# Appendix: Displacement count of a hard-sphere cascade with a consumed threshold energy

**Premises and conventions.** A primary recoil moves through a target of atoms of its own mass. All collisions are binary and elastic encounters of equal smooth hard spheres, and each struck atom is at rest on its site beforehand. Impact parameters are random, and no energy is lost between collisions. A moving atom of kinetic energy $E$ transfers the energy $T$ in a collision. The following rules then apply.

- If $T>E_d$, the struck atom leaves its site. The displacement consumes $E_d$, and the atom moves on with $T-E_d$.
- If $T<E_d$, the struck atom stays on its site and $T$ becomes heat.
- In both cases the striking atom moves on with $E-T$, whatever the size of that energy.

Atoms neither return to vacated sites nor recombine with them. The scaled energy is $x=E/E_d$. The function $\nu(x)$ is the mean number of atoms set in motion by a recoil of scaled energy $x$, the recoil itself included. Each of these atoms has left one site, so $\nu$ is also the mean number of vacated sites, the recoil's own site included. The symbol $\gamma$ denotes Euler's constant, and $\ln$ is the natural logarithm.

The result to be built is

$$\nu(x)-e^{-\gamma}(x+1)\to 0\qquad (x\to\infty).$$

## Problem 1. The law of energy transfer

Find the probability distribution of $T$ for a moving atom of energy $E$.

**Solution.** Let $D$ be the distance of the centres at contact, $b$ the impact parameter and $\varphi$ the angle between the incoming velocity and the line of centres at contact. The geometry gives $\sin\varphi=b/D$.

Smooth spheres exert a force along the line of centres only. In an elastic collision of equal masses, the velocity components along this line are exchanged. The struck atom was at rest, so it takes over the component $v\cos\varphi$ of the incoming speed $v$. Therefore

$$T=E\cos^2\varphi=E\left(1-\frac{b^2}{D^2}\right).$$

Random impact parameters fill the disc of radius $D$ evenly, which gives $b$ the density $2b/D^2$ on $0<b<D$. For $0<t<E$,

$$P(T>t)=P\!\left(b^2<D^2\left(1-\frac tE\right)\right)=1-\frac tE .$$

The transfer $T$ is thus uniformly distributed between $0$ and $E$. Its mean is $E/2$, so the mean energy of a moving atom halves at each collision that it makes.

## Problem 2. The balance over one collision

Derive an equation for $\nu(x)$ from the first collision of the recoil, and turn it into a differential equation with a delayed argument.

**Solution.** For $0<x<1$ no transfer can reach $E_d$. The recoil is then the one moving atom, and $\nu=1$.

For $x>1$, let $\tau=T/E_d$, which is uniform on $(0,x)$ by Problem 1. After the first collision the recoil has the scaled energy $x-\tau$ and contributes $\nu(x-\tau)$ on average. If $\tau>1$, the displaced atom has the scaled energy $\tau-1$ and contributes $\nu(\tau-1)$. Averaging over $\tau$ gives

$$x\,\nu(x)=\int_0^x\nu(x-\tau)\,d\tau+\int_1^x\nu(\tau-1)\,d\tau
=\int_0^x\nu(y)\,dy+\int_0^{x-1}\nu(y)\,dy .$$

Each displacement consumes one unit of scaled energy, so at most $x$ displacements can occur. This bounds the count:

$$1\le\nu(x)\le 1+x .$$

Since $\nu$ is bounded on every finite interval, the two integrals are continuous in $x$, and so is $\nu$. At $x=1$ the second integral vanishes and the first equals $1$, so $\nu$ joins its value $1$ from below without a jump. With $\nu$ continuous, the integrals can be differentiated for $x>1$:

$$\nu(x)+x\,\nu'(x)=\nu(x)+\nu(x-1).$$

The terms $\nu(x)$ cancel, and what remains is

$$x\,\nu'(x)=\nu(x-1)\qquad(x>1),\qquad \nu(x)=1\quad(0<x\le1).$$

## Problem 3. The first intervals and a linear solution

Solve the equation for $1\le x\le3$. Then find a linear function that satisfies the delay equation.

**Solution.** For $1\le x\le2$ the delayed value is $\nu(x-1)=1$. Hence $\nu'=1/x$, and continuity at $x=1$ gives

$$\nu(x)=1+\ln x\qquad(1\le x\le2).$$

For $2\le x\le3$ the delayed value is $\nu(x-1)=1+\ln(x-1)$. Integration from $2$, with $\nu(2)=1+\ln2$, gives

$$\nu(x)=1+\ln x+\int_2^x\frac{\ln(t-1)}{t}\,dt\qquad(2\le x\le3).$$

Continuing in this way fixes $\nu$ on one unit interval after another, so the starting values determine the solution uniquely.

Now insert the linear trial function $A(x+B)$ into the delay equation. The left side is $Ax$ and the right side is $A(x-1+B)$. They agree for $B=1$, and $A$ stays free. The functions $A(x+1)$ therefore satisfy the delay equation, but none of them equals $1$ throughout $0<x<1$. Two questions remain: whether $\nu$ approaches one of these functions, and which $A$ the starting values select.

## Problem 4. The slope converges

Show that $\nu'(x)$ has a limit $c$ and that $\nu(x)-c(x+1)$ tends to zero. Give an explicit bound for the difference.

**Solution.** Write $w(x)=\nu'(x)$ for $x>1$. The delay equation reads $x\,w(x)=\nu(x-1)$, so $w$ is continuous. For $x>2$ its derivative gives $w(x)+x\,w'(x)=w(x-1)$, or

$$x\,w'(x)=w(x-1)-w(x)=-\int_{x-1}^{x}w'(t)\,dt .$$

Let $S_n$ be the supremum of $|w'|$ on the open interval $(n,n+1)$, with $n\ge1$. It is finite, because $w(x)=\nu(x-1)/x$ has a bounded derivative on each of these intervals. For $n\ge2$ and $n<x<n+1$, the range of integration lies in $(n-1,n+1)$. The single point $n$ does not affect the integral. Hence

$$S_n\le\frac1n\max(S_{n-1},S_n).$$

If $S_n$ were larger than $S_{n-1}$, this would read $S_n\le S_n/n$, which is impossible for a positive $S_n$ and $n\ge2$. The maximum is therefore $S_{n-1}$, and

$$S_n\le\frac{S_{n-1}}{n}.$$

On $(1,2)$ we have $w=1/x$ and $|w'|=1/x^2$, so $S_1=1$. Repeated use of the inequality yields $S_n\le1/n!$.

The sum of the $S_n$ converges, so $w(x)$ has a limit $c$. For $n\le x<n+1$,

$$|w(x)-c|\le\sum_{k=n}^{\infty}\frac1{k!}\le\frac1{n!}\sum_{j=0}^{\infty}\frac1{(n+1)^j}=\frac{n+1}{n\,n!}\le\frac2{n!}.$$

The delay equation, shifted by one unit, states $\nu(x)=(x+1)\,w(x+1)$. With $n$ now the integer part of $x+1$,

$$|\nu(x)-c(x+1)|=(x+1)\,|w(x+1)-c|\le\frac{2(x+1)}{n!}.$$

Since $x+1<n+1$, the right side is smaller than $2(n+1)/n!$, which tends to zero as $x$ grows. The count thus approaches one of the linear solutions of Problem 3, with $A=c$.

## Problem 5. The Laplace transform of the count

For $s>0$, let $N(s)=\int_0^\infty e^{-sx}\nu(x)\,dx$ and $G(s)=s\,N(s)$. Find $G(s)$.

**Solution.** The bound $\nu\le1+x$ makes the integral converge for every $s>0$. Because $\nu$ is continuous and starts from the value $1$, integration by parts gives

$$\int_0^\infty e^{-sx}\nu'(x)\,dx=s\,N(s)-1=G(s)-1 .$$

The derivative $\nu'$ vanishes on $(0,1)$. For $x>1$ it lies between $0$ and $1$, because $\nu(x-1)\le x$. The integral on the left is therefore at most $1/s$, and $G(s)\to1$ as $s\to\infty$.

Differentiate with respect to $s$ and insert the delay equation:

$$-G'(s)=\int_1^\infty e^{-sx}\,x\,\nu'(x)\,dx=\int_1^\infty e^{-sx}\,\nu(x-1)\,dx=e^{-s}N(s)=\frac{e^{-s}}{s}\,G(s).$$

This is a first-order equation for $\ln G$. Integration from $s$ to infinity, where $\ln G$ vanishes, gives

$$G(s)=\exp\!\big(E_1(s)\big),\qquad E_1(s)=\int_s^\infty\frac{e^{-t}}{t}\,dt .$$

## Problem 6. The slope is $e^{-\gamma}$

Determine $c$ from the behaviour of the transform at small $s$, and compare the linear law with the solution of Problem 3.

**Solution.** Write $\nu(x)=c(x+1)+r(x)$. By Problem 4 the remainder $r$ tends to zero, and it is bounded on finite intervals, so $|r(x)|\le R$ for some constant $R$. The transform becomes

$$s^2N(s)=c+cs+s^2\int_0^\infty e^{-sx}r(x)\,dx .$$

The last term is at most $sR$ in magnitude. Hence

$$c=\lim_{s\to0}s^2N(s)=\lim_{s\to0}s\,G(s)=\lim_{s\to0}\exp\!\big(\ln s+E_1(s)\big).$$

Integration by parts separates the logarithm:

$$E_1(s)+\ln s=(1-e^{-s})\ln s+\int_s^\infty e^{-t}\ln t\,dt .$$

The first term on the right tends to zero with $s$. The integral tends to $\int_0^\infty e^{-t}\ln t\,dt=-\gamma$. Therefore

$$c=e^{-\gamma},\qquad \nu(x)-e^{-\gamma}(x+1)\to0 .$$

The slope has the value 0.5615. It counts vacated sites per unit of $x$, that is, per energy $E_d$ added to the recoil.

The formulas of Problem 3 give the following comparison.

| $x$ | $\nu(x)$ | $e^{-\gamma}(x+1)$ |
|---|---|---|
| 1 | 1 | 1.122919 |
| 2 | 1.693147 | 1.684378 |
| 3 | 2.245833 | 2.245838 |

The magnitude of the difference decreases from each row to the next.

The plot below shows $\nu(x)$ from the starting values and the formulas of Problem 3, together with the linear law $e^{-\gamma}(x+1)$, for $x$ up to 3. The count stays at 1 up to $x=1$ and then bends towards the straight line. Beyond $x=2$ the two curves can hardly be told apart.

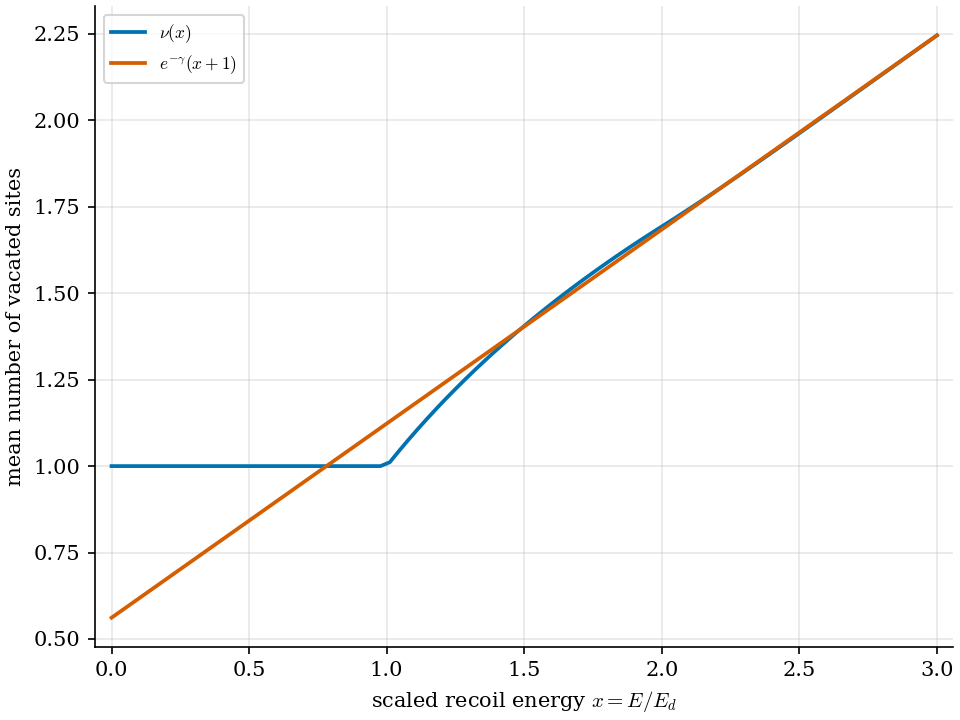

## Problem 7. Where the recoil energy goes

Find the mean energy consumed by displacements and the mean energy turned into heat by transfers below the threshold, both for large $x$.

**Solution.** The primary recoil is counted in $\nu$ but was not displaced by a collision within the cascade. The mean number of displacements is thus $\nu-1$, and they consume the energy $(\nu-1)E_d$.

The number of moving atoms is finite, and by Problem 1 the mean energy of each halves at every collision that it makes. No kinetic energy is left in the end. Whatever the displacements did not consume has become heat through transfers below $E_d$. In units of $E_d$ this heat is

$$H(x)=x-\big(\nu(x)-1\big)=x+1-\nu(x).$$

The same quantity obeys a balance over the first collision. For $x>1$, transfers with $\tau<1$ contribute $\int_0^1\tau\,d\tau=\tfrac12$, so that

$$x\,H(x)=\int_0^xH(y)\,dy+\int_0^{x-1}H(y)\,dy+\frac12 .$$

Inserting $H=x+1-\nu$ and using the balance for $\nu$ from Problem 2, the right side becomes

$$\frac{x^2}{2}+x+\frac{(x-1)^2}{2}+(x-1)+\frac12-x\,\nu(x)=x\big(x+1-\nu(x)\big),$$

which confirms the energy account. With the result of Problem 6,

$$H(x)-(1-e^{-\gamma})(x+1)\to0 .$$

For large $x$ the fraction of the recoil energy consumed by displacements, $(\nu-1)/x$, tends to $e^{-\gamma}$. The fraction turned into heat below the threshold tends to $1-e^{-\gamma}$, which is 0.4385.

## Problem 8. A 3 keV tungsten recoil in tungsten

A tungsten atom leaves its site in a tungsten target with a kinetic energy of 3 keV. Treat the target as a hard-sphere model with an assumed displacement energy $E_d$ of 90 eV. Find the mean number of vacated sites, the division of the energy, and the response of the count to a change of $E_d$.

**Solution.** Recoil and target atoms are taken to have equal mass, as Problem 1 requires. The scaled energy is

$$x=\frac{E}{E_d},$$

with the value 33.3. The integer part of $x+1$ is 34. The bound of Problem 4 limits the difference between $\nu$ and the linear law to at most 2.3 × 10⁻³⁷, so the linear law can replace the full solution at this energy. It gives

$$\nu=e^{-\gamma}\left(\frac{E}{E_d}+1\right),$$

which is 19.3 vacated sites on average, the site of the primary recoil included. The collisions of the cascade account for 18.3 of them.

By Problem 7, these displacements consume 1640 eV. The remaining 1360 eV become heat through transfers below the threshold. The consumed fraction is 0.548.

The linear law also gives the recoil energy needed for one further vacated site on average. It is $E_d/e^{-\gamma}=e^{\gamma}E_d$, or 160 eV. This exceeds $E_d$ because part of the added energy goes into transfers that displace no atom.

For the response to the assumed threshold, differentiate the linear law at fixed $E$:

$$\frac{E_d}{\nu}\frac{\partial\nu}{\partial E_d}=-\frac{E/E_d}{E/E_d+1}=-\frac{x}{x+1}.$$

The value is −0.971. To first order, a small relative increase of $E_d$ lowers the count by this factor times the relative increase.

These numbers belong to the hard-sphere model with its assumed threshold. They rest on the premises that all recoil energy enters binary elastic collisions and that no vacated site is refilled.